# Charge sharing in a dynamic gate, without and with wire load

## Problem

A two-input dynamic NAND gate has an output node of capacitance $C_L$ and an internal node X of capacitance $C_a$. The NMOS transistor A joins the output to X. A second NMOS transistor, B, joins X to the path to ground and stays off throughout.

Before $t=0$ the output has been precharged to $V_{DD}$ and the precharge transistor has been turned off. Node X is at ground potential. At $t=0$ the gate of A steps from ground potential to $V_{DD}$ and stays there. With B off, the logic value of the output should remain high, but charge flows from the output into X.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| Supply voltage | $V_{DD}$ | 1.2 V |
| Threshold voltage of A (assumed) | $V_T$ | 0.4 V |
| Output capacitance without wire (assumed) | $C_0$ | 10 fF |
| Wire capacitance added to the output | $C_w$ | 50 fF |
| Capacitance of node X (assumed) | $C_a$ | 15 fF |
| Transconductance parameter of A (assumed) | $k$ | 1 mA/V² |
| Permitted drop of the output | $D$ | 0.25 V |

**Model.** Voltages are measured from ground, and a drop is counted as positive. The capacitances are constant and connect their nodes to fixed potentials. Transistor A conducts when its gate voltage exceeds the lower of its two channel-terminal voltages by more than $V_T$, provided that the terminals differ in voltage; otherwise its current is zero. The threshold $V_T$ is constant, with $0<V_T<V_{DD}$. There is no leakage, no keeper, and no charge coupled in through the gate of A. The wire has no resistance.

**Questions**

(a) Derive the final drop $\Delta V$ of the output for any $C_L$ and $C_a$.

(b) Find the final voltages without the wire, $C_L=C_0$.

(c) Find them with the wire, $C_L=C_0+C_w$.

(d) Which wire capacitance separates the two regimes, and which is the least that keeps the drop within $D$?

(e) With the wire in place, how long does the output take to complete a fraction 0.9 of its final drop? When A is saturated, its current is $\tfrac{k}{2}(V_{GS}-V_T)^2$.

(f) How much energy is turned into heat in A in case (c)?

## Solution

### (a) The two regimes

Let $q$ be the charge that has passed through A from the output to X. Charge conservation gives the two node voltages:

$$V_{out}=V_{DD}-\frac{q}{C_L},\qquad V_X=\frac{q}{C_a}.$$

As long as $V_{out}>V_X$, node X is the source of A. Current then flows if both of these conditions hold:

1. The nodes differ in voltage: $V_{out}>V_X$.
2. The transistor is on: $V_{DD}-V_X>V_T$.

Each condition sets a limit on $q$. The first fails when the voltages are equal, $V_{DD}-q/C_L=q/C_a$, which gives

$$q_{eq}=V_{DD}\,\frac{C_aC_L}{C_a+C_L}.$$

The second fails when X has risen to $V_{DD}-V_T$, which gives

$$q_{off}=C_a\,(V_{DD}-V_T).$$

Starting from zero, $q$ grows while it is below both limits, so its final value is the smaller one. The cut-off limit is the smaller if

$$C_a(V_{DD}-V_T)<V_{DD}\frac{C_aC_L}{C_a+C_L}.$$

Multiplying by $(C_a+C_L)/C_a$, which is positive, turns this into

$$(V_{DD}-V_T)(C_a+C_L)<V_{DD}C_L
\;\Longleftrightarrow\;
\frac{C_a}{C_L}<\frac{V_T}{V_{DD}-V_T}.$$

The drop is $\Delta V=q/C_L$ with the final $q$. Therefore

$$\boxed{\Delta V=\begin{cases}
\dfrac{C_a}{C_L}\,(V_{DD}-V_T), & \dfrac{C_a}{C_L}\le\dfrac{V_T}{V_{DD}-V_T}\quad\text{(cut-off)}\\
V_{DD}\,\dfrac{C_a}{C_L+C_a}, & \dfrac{C_a}{C_L}>\dfrac{V_T}{V_{DD}-V_T}\quad\text{(equalisation)}
\end{cases}}$$

At the boundary both expressions equal $V_T$, so the drop is continuous there. Since the final charge is the smaller of the two limits, $\Delta V$ is the smaller of the two expressions for every capacitance ratio.

### (b) Without the wire

The critical ratio is

$$\frac{V_T}{V_{DD}-V_T}=\frac{0.4\ \mathrm{V}}{1.2\ \mathrm{V}-0.4\ \mathrm{V}}=0.500.$$

The gate has

$$\frac{C_a}{C_0}=\frac{15\ \mathrm{fF}}{10\ \mathrm{fF}}=1.50,$$

which is above the critical ratio. The nodes equalise, and

$$\Delta V=1.2\ \mathrm{V}\times\frac{15\ \mathrm{fF}}{10\ \mathrm{fF}+15\ \mathrm{fF}}=0.720\ \mathrm{V}.$$

Both nodes end at $V_{out}=V_X=0.480$ V.

The charge limits confirm the choice of regime. Equality is reached after $q_{eq}=7.20$ fC, whereas cut-off would need $q_{off}=12$ fC. The flow therefore ends before X is high enough to turn A off.

### (c) With the wire

The output capacitance is now

$$C_L=10\ \mathrm{fF}+50\ \mathrm{fF}=60\ \mathrm{fF},$$

and the ratio becomes

$$\frac{C_a}{C_L}=\frac{15\ \mathrm{fF}}{60\ \mathrm{fF}}=0.250.$$

This is below the critical ratio, so A cuts off first:

$$\Delta V=0.250\times(1.2\ \mathrm{V}-0.4\ \mathrm{V})=0.200\ \mathrm{V}.$$

The final voltages are

$$V_{out}=1\ \mathrm{V},\qquad V_X=V_{DD}-V_T=0.800\ \mathrm{V}.$$

The nodes remain at different voltages. The equalisation formula, used outside its regime, would give a drop of 0.240 V, which is too large.

| | Without wire | With wire |
|---|---|---|
| $C_L$ | 10 fF | 60 fF |
| $C_a/C_L$ | 1.50 | 0.250 |
| Regime | equalisation | cut-off |
| Drop $\Delta V$ | 0.720 V | 0.200 V |
| Final $V_{out}$ | 0.480 V | 1 V |
| Final $V_X$ | 0.480 V | 0.800 V |

The wire thus acts in two ways: it enlarges the reservoir of charge on the output, and it moves the gate into the regime in which A stops the flow early.

### (d) Wire capacitance at the boundary and for the permitted drop

The boundary lies at $C_a/C_L=V_T/(V_{DD}-V_T)$. Solved for the output capacitance, this is

$$C_L=C_a\frac{V_{DD}-V_T}{V_T}=15\ \mathrm{fF}\times\frac{0.800\ \mathrm{V}}{0.4\ \mathrm{V}}=30\ \mathrm{fF}.$$

Subtracting $C_0$ leaves a wire capacitance of **20 fF** at the boundary. A larger wire capacitance puts the gate in the cut-off regime.

For the permitted drop, note that both expressions for $\Delta V$ fall as $C_L$ grows and that they meet at $\Delta V=V_T$. A drop smaller than $V_T$ therefore belongs to the cut-off regime. Since $D=0.25$ V is below $V_T=0.4$ V, the condition is

$$\frac{C_a}{C_L}(V_{DD}-V_T)\le D
\;\Longleftrightarrow\;
C_L\ge C_a\frac{V_{DD}-V_T}{D}.$$

With the data,

$$C_L\ge 15\ \mathrm{fF}\times\frac{0.800\ \mathrm{V}}{0.25\ \mathrm{V}}=48\ \mathrm{fF}.$$

The least wire capacitance is **38 fF**, so the given wire of 50 fF meets the limit. The equalisation formula would have asked for $C_L=C_a(V_{DD}-D)/D=57$ fF, that is, 47 fF of wire.

The two expressions for $\Delta V$ cross at 20 fF of wire, and the lower curve, which is the actual drop, follows equalisation to the left of the crossing and cut-off to the right. The cut-off curve reaches the permitted drop at a smaller wire capacitance than the equalisation curve does. Both are plotted against the wire capacitance $C_w$, with $V_{DD}=1.2$ V, $V_T=0.4$ V, $C_0=10$ fF and $C_a=15$ fF held fixed.

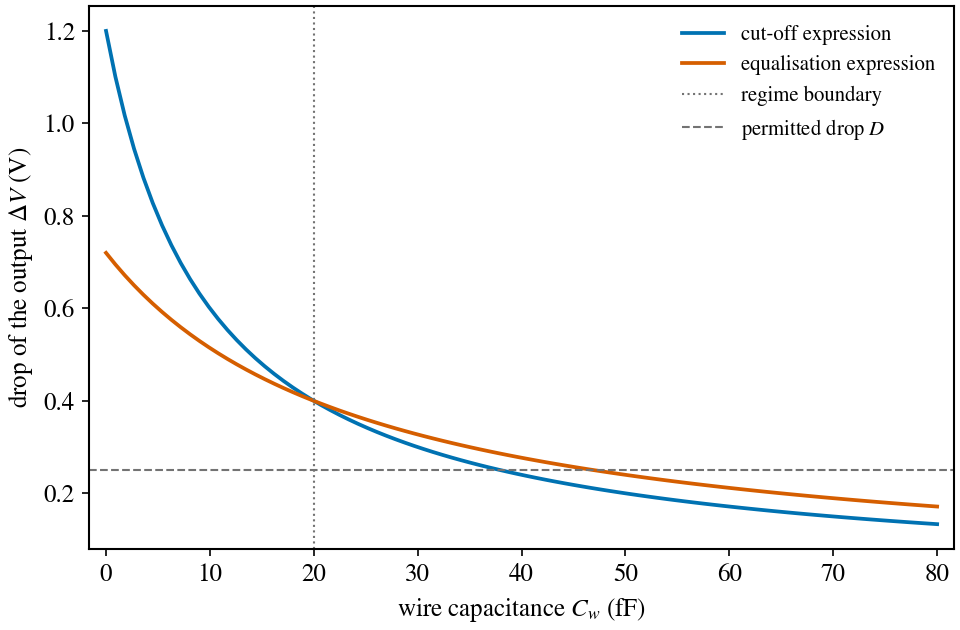

### (e) Time course with the wire

Transistor A is saturated when $V_{DS}\ge V_{GS}-V_T$. With X as the source and the gate at $V_{DD}$, this condition reads $V_{out}\ge V_{DD}-V_T$. The output falls steadily towards 1 V, which is above $V_{DD}-V_T=0.800$ V. Transistor A is therefore saturated during the whole process.

Let $u=V_{DD}-V_T-V_X$ be the remaining overdrive, with initial value $u_0=V_{DD}-V_T$. The current of A charges $C_a$:

$$C_a\frac{dV_X}{dt}=\frac{k}{2}u^2
\quad\Longrightarrow\quad
\frac{du}{dt}=-\frac{k}{2C_a}u^2.$$

Separating the variables and integrating from $u_0$ gives

$$\frac1u-\frac1{u_0}=\frac{k\,t}{2C_a}
\quad\Longrightarrow\quad
u=\frac{u_0}{1+t/\tau},\qquad \tau=\frac{2C_a}{k\,u_0}.$$

The charge passed is $q=C_a(u_0-u)$. The completed fraction of the final drop is therefore

$$\varphi=\frac{u_0-u}{u_0}=\frac{t/\tau}{1+t/\tau}
\quad\Longrightarrow\quad
t=\tau\,\frac{\varphi}{1-\varphi}.$$

The time constant is

$$\tau=\frac{2\times 15\ \mathrm{fF}}{1\ \mathrm{mA/V^2}\times 0.800\ \mathrm{V}}=37.5\ \mathrm{ps}.$$

Half of the drop is complete at $t=\tau$. For $\varphi=0.9$ the time is

$$t=37.5\ \mathrm{ps}\times\frac{0.9}{1-0.9}=338\ \mathrm{ps}.$$

The approach to the final value follows $1/(1+t/\tau)$ and not an exponential, because the current vanishes as the square of the remaining overdrive. The output capacitance does not enter $\tau$: within the cut-off regime, a larger $C_L$ reduces the drop but leaves its relative time course unchanged.

### (f) Heat in the transistor

A charge element $dq$ that passes through A falls through the voltage $V_{out}-V_X$. The heat is the integral over the transferred charge, which in this regime ends at $q_{off}$:

$$W=\int_0^{q_{off}}\left(V_{DD}-\frac{q}{C_L}-\frac{q}{C_a}\right)dq
=V_{DD}\,q_{off}-\frac{q_{off}^2}{2}\left(\frac1{C_L}+\frac1{C_a}\right).$$

The transferred charge is

$$q_{off}=15\ \mathrm{fF}\times 0.800\ \mathrm{V}=12\ \mathrm{fC},$$

and the heat is

$$W=14.4\ \mathrm{fJ}-6\ \mathrm{fJ}=8.40\ \mathrm{fJ}.$$

The stored energies give an independent check. With all capacitances taken to ground, the output holds $\tfrac12C_LV_{DD}^2=43.2$ fJ before the transfer. Afterwards the two nodes together hold

$$\tfrac12C_LV_{out}^2+\tfrac12C_aV_X^2=34.8\ \mathrm{fJ}.$$

The difference is 8.40 fJ, in agreement with $W$.

## Answers

- **(a)** The drop is $(C_a/C_L)(V_{DD}-V_T)$ for $C_a/C_L\le V_T/(V_{DD}-V_T)$, and $V_{DD}C_a/(C_L+C_a)$ above that ratio.
- **(b)** Without the wire, the output drops by 0.720 V to 0.480 V.
- **(c)** With the wire, it drops by 0.200 V to 1 V.
- **(d)** The regimes meet at 20 fF of wire; the permitted drop needs at least 38 fF.
- **(e)** The fraction 0.9 of the drop is complete after 338 ps.
- **(f)** The heat in A is 8.40 fJ.